\section*{What does the mixing conductance of a CoFeB/MgO tunnel contact reveal beyond its lower bound?}

\subsection*{Question}

I am working on an exercise about a model contact made of a normal metal, an MgO barrier and a CoFeB lead. The magnetization is collinear, spin is conserved, and scattering at the Fermi energy is elastic and unitary. Four conductances are given, each divided by the contact area $A$ and by $e^2/h$, so that their unit is nm$^{-2}$. The values were made for the exercise, in the form in which a scattering calculation would yield them, and are rounded.

\begin{center}
\begin{tabular}{ll}
Quantity & Value (nm$^{-2}$) \\ \hline
$g_\uparrow$, majority spin & $0.824$ \\
$g_\downarrow$, minority spin & $0.185$ \\
$g_r$, real part of the mixing conductance & $0.683$ \\
$g_i$, imaginary part of the mixing conductance & $-2.181$
\end{tabular}
\end{center}

Each value has an independent standard uncertainty $s=0.005$ nm$^{-2}$.

My model treats all modes of the normal metal alike: each is reflected into itself with the amplitude $\sqrt{1-T_\sigma}\,e^{i\phi_\sigma}$ for spin $\sigma$. I want the number of modes per area $\nu$, the transmissions $T_\uparrow$ and $T_\downarrow$, and the phase difference $\phi=\phi_\uparrow-\phi_\downarrow$, all with error bars.

I know the inequality $\mathrm{Re}\,G_{\rm mix}\ge(G_\uparrow+G_\downarrow)/2$. Why does it hold, and does it help here? And what is left of the answer if the modes are not alike?

\subsection*{Answer}

The inequality is the key to the problem. The four data together fix $\nu$, with the distance from the bound in the denominator, and the other three parameters follow from $\nu$ and the data. The same distance controls the error bars.

\subsubsection*{Conventions and the bound}

Let the normal metal have $M=\nu A$ propagating modes per spin, normalized to unit flux. The amplitude $r_{\sigma,nm}$ describes reflection from mode $m$ into mode $n$ for spin $\sigma$. The mixing conductance is
\begin{equation}
G_{\rm mix}=\frac{e^2}{h}\sum_{nm}\left[\delta_{nm}-r_{\uparrow,nm}\,r_{\downarrow,nm}^{*}\right],
\qquad \frac{hG_{\rm mix}}{e^2A}=g_r+ig_i .
\label{mix}
\end{equation}
For each spin, unitarity makes the reflected and transmitted probabilities of an incoming mode add up to one. The Landauer conductance is therefore
\begin{equation}
G_\sigma=\frac{e^2}{h}\left[M-\sum_{nm}|r_{\sigma,nm}|^2\right].
\label{landauer}
\end{equation}
Now expand the squared distance between the two reflection matrices:
\begin{equation}
\sum_{nm}|r_{\uparrow,nm}-r_{\downarrow,nm}|^2
=\sum_{nm}\left(|r_{\uparrow,nm}|^2+|r_{\downarrow,nm}|^2\right)
-2\,\mathrm{Re}\sum_{nm}r_{\uparrow,nm}r_{\downarrow,nm}^{*}.
\end{equation}
Equation \eqref{landauer} replaces the first sum on the right by $2M-h(G_\uparrow+G_\downarrow)/e^2$. Equation \eqref{mix} replaces the last term, with its sign, by $-2M+2h\,\mathrm{Re}\,G_{\rm mix}/e^2$. The mode number cancels, and
\begin{equation}
\mathrm{Re}\,G_{\rm mix}=\frac{G_\uparrow+G_\downarrow}{2}
+\frac{e^2}{2h}\sum_{nm}|r_{\uparrow,nm}-r_{\downarrow,nm}|^2 .
\label{identity}
\end{equation}
The last term is a sum of squares, which proves the bound. Equality holds if and only if the two reflection matrices coincide.

Define twice the excess over the bound, per area and in your units, as
\begin{equation}
\Delta=2g_r-g_\uparrow-g_\downarrow .
\end{equation}
Your data give $\Delta=0.357$ nm$^{-2}$. By \eqref{identity}, this is the squared distance between the two reflection matrices per area, whether or not the modes are alike.

\subsubsection*{Solving for the four parameters}

With all modes alike, the model reads
\begin{equation}
g_\sigma=\nu T_\sigma,\qquad
g_r+ig_i=\nu-\nu\sqrt{(1-T_\uparrow)(1-T_\downarrow)}\;e^{i\phi}.
\label{model}
\end{equation}
Write $u_\sigma=\nu-g_\sigma=\nu(1-T_\sigma)$. Moving $\nu$ to the other side of the second relation and taking the squared modulus removes the phase:
\begin{equation}
(\nu-g_r)^2+g_i^2=u_\uparrow u_\downarrow=(\nu-g_\uparrow)(\nu-g_\downarrow).
\label{modulus}
\end{equation}
The terms in $\nu^2$ cancel. What remains is linear in $\nu$, so for $\Delta>0$ there is one solution:
\begin{equation}
\nu=\frac{g_r^2+g_i^2-g_\uparrow g_\downarrow}{\Delta}.
\label{nu}
\end{equation}
The transmissions are then $T_\sigma=g_\sigma/\nu$. The real and imaginary parts of \eqref{model} give $\cos\phi$ and $\sin\phi$, and hence
\begin{equation}
\tan\phi=\frac{-g_i}{\nu-g_r}.
\label{phase}
\end{equation}
For $\nu>g_r$ the cosine is positive, so $\phi$ lies between $-\pi/2$ and $\pi/2$. Your data meet this condition.

Is the solution physical? Subtracting $g_\uparrow$ from \eqref{nu} gives
\begin{equation}
\nu-g_\uparrow=\frac{(g_r-g_\uparrow)^2+g_i^2}{\Delta}\ge 0,
\label{physical}
\end{equation}
and the same holds with the spins exchanged. Positive $g_\uparrow$ and $g_\downarrow$ together with $\Delta>0$ thus guarantee $0<T_\sigma\le1$. For positive $g_\uparrow$ and $g_\downarrow$, the strict form of the bound is sufficient for the model to reproduce the data with a single value of $\nu$.

At $\Delta=0$ the reflection matrices coincide, so $g_r=g_\uparrow=g_\downarrow$ and $g_i=0$. Equation \eqref{nu} then becomes $0/0$, and the data leave $\nu$ undetermined.

\subsubsection*{How the errors carry through}

I propagate the errors to first order. Multiply \eqref{nu} by $\Delta$ and differentiate:
\begin{equation}
\Delta\,d\nu=-2(\nu-g_r)\,dg_r+2g_i\,dg_i
+u_\downarrow\,dg_\uparrow+u_\uparrow\,dg_\downarrow .
\label{dnu}
\end{equation}
The data errors are independent and share the standard uncertainty $s$, so the squares of the coefficients add. By \eqref{modulus}, the first two contribute $4u_\uparrow u_\downarrow$. Hence
\begin{equation}
\sigma_\nu=\frac{s}{\Delta}\sqrt{u_\uparrow^2+u_\downarrow^2+4u_\uparrow u_\downarrow}
\;\le\;\sqrt6\,\frac{s}{\Delta}\,\nu ,
\label{signu}
\end{equation}
where the inequality uses $u_\sigma\le\nu$. Since $\Delta$ is a combination of the data with coefficients $2,-1,-1$, its own standard uncertainty is $\sqrt6\,s$. The relative error of $\nu$ is therefore at most the relative error of $\Delta$. If contacts come closer to the bound at fixed $s$, this limit on the error grows as $1/\Delta$.

For the transmissions, $dT_\sigma=(dg_\sigma-T_\sigma\,d\nu)/\nu$. The two errors in this expression are correlated, because $g_\sigma$ also enters $\nu$. From \eqref{dnu}, the covariance of $g_\uparrow$ and $\nu$ is $s^2u_\downarrow/\Delta$, so
\begin{equation}
\sigma_{T_\uparrow}^2=\frac{1}{\nu^2}\left[s^2-\frac{2T_\uparrow u_\downarrow}{\Delta}\,s^2
+T_\uparrow^2\sigma_\nu^2\right].
\label{sigt}
\end{equation}
Exchanging the arrows gives $\sigma_{T_\downarrow}$.

For the phase, differentiate \eqref{phase} and use \eqref{modulus}:
\begin{equation}
d\phi=\frac{-(\nu-g_r)\,dg_i+g_i\,(d\nu-dg_r)}{u_\uparrow u_\downarrow}.
\end{equation}
Equation \eqref{dnu} gives the covariance of $\nu$ with $g_r$ as $-2(\nu-g_r)s^2/\Delta$ and with $g_i$ as $2g_is^2/\Delta$. In the variance of $\phi$ these two contributions cancel. With $g_i^2=u_\uparrow u_\downarrow\sin^2\phi$, the remainder is
\begin{equation}
\sigma_\phi^2=\frac{s^2+\sigma_\nu^2\sin^2\phi}{u_\uparrow u_\downarrow}.
\label{sigphi}
\end{equation}

\subsubsection*{Numbers for your contact}

Inserting the data into these formulas gives the parameters of the model:

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Standard uncertainty \\ \hline
$\nu$ (nm$^{-2}$) & $14.2$ & $0.5$ \\
$T_\uparrow$ & $0.0580$ & $0.0018$ \\
$T_\downarrow$ & $0.0130$ & $0.0004$ \\
$\phi$ (rad) & $0.160$ & $0.005$
\end{tabular}
\end{center}

The relative uncertainty is $0.73$ percent for $g_r$ and $3.3$ percent for $\nu$. The increase comes from the subtraction in $\Delta$.

$g_r$ is varied in the figure, while $g_\uparrow=0.824$, $g_\downarrow=0.185$, $g_i=-2.181$ and $s=0.005$ nm$^{-2}$ stay fixed; the curves show $\nu$ from \eqref{nu} and the limits $\nu\pm\sigma_\nu$ from \eqref{signu}. Towards the bound, which lies at $g_r=0.504$ nm$^{-2}$, to the left of the plotted range, $\nu$ rises steeply and the limits move apart.

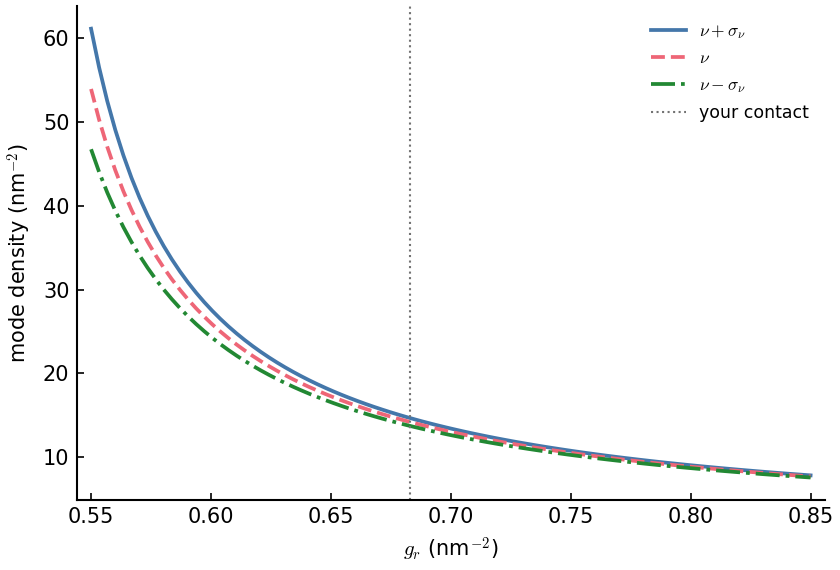

You can check the linear treatment by solving again with shifted data. Raising $g_r$ by $s$ changes the solution \eqref{nu} by $-0.368$ nm$^{-2}$, while the linear term in \eqref{dnu} gives $-0.379$ nm$^{-2}$.

The four errors in the table are not independent, since all four parameters contain $\nu$. If you compute another quantity from them, express it through the original data first and propagate from there. For example, the product $\nu T_\uparrow$ is $g_\uparrow$ itself, with uncertainty $s$.

\subsubsection*{If the modes are not alike}

Drop the assumption of equal modes and keep unitarity and spin conservation. The sum of $r_{\uparrow,nm}r_{\downarrow,nm}^{*}$ per area is $\nu-g_r-ig_i$, by \eqref{mix}. The Cauchy--Schwarz inequality limits its modulus:
\begin{equation}
(\nu-g_r)^2+g_i^2\le(\nu-g_\uparrow)(\nu-g_\downarrow).
\end{equation}
This is \eqref{modulus} with an inequality sign. The same cancellation of $\nu^2$ gives, for $\Delta>0$,
\begin{equation}
\nu\ge\frac{g_r^2+g_i^2-g_\uparrow g_\downarrow}{\Delta}.
\label{numin}
\end{equation}
So the value found above becomes a lower bound on the mode density. Because $g_\sigma/\nu$ is the transmission averaged over the modes, the inferred $T_\uparrow$ and $T_\downarrow$ become upper bounds on these averages.

The four data cannot supply an upper bound on $\nu$. To see this, add modes that are fully reflected into themselves with the same phase for both spins. Each has $r_\uparrow r_\downarrow^{*}=1$ and no transmission, so it adds nothing to $g_\uparrow$, $g_\downarrow$, $g_r$ or $g_i$, yet it raises $\nu$. Singling out one value of $\nu$ takes a further premise, and in your model that premise is the equality of the modes.

In summary, $\Delta$ is the squared distance between the reflection matrices for any contact that meets the premises of the bound. The density in the table is the smallest one compatible with the central data values, and it is the actual density of the model if all modes are alike.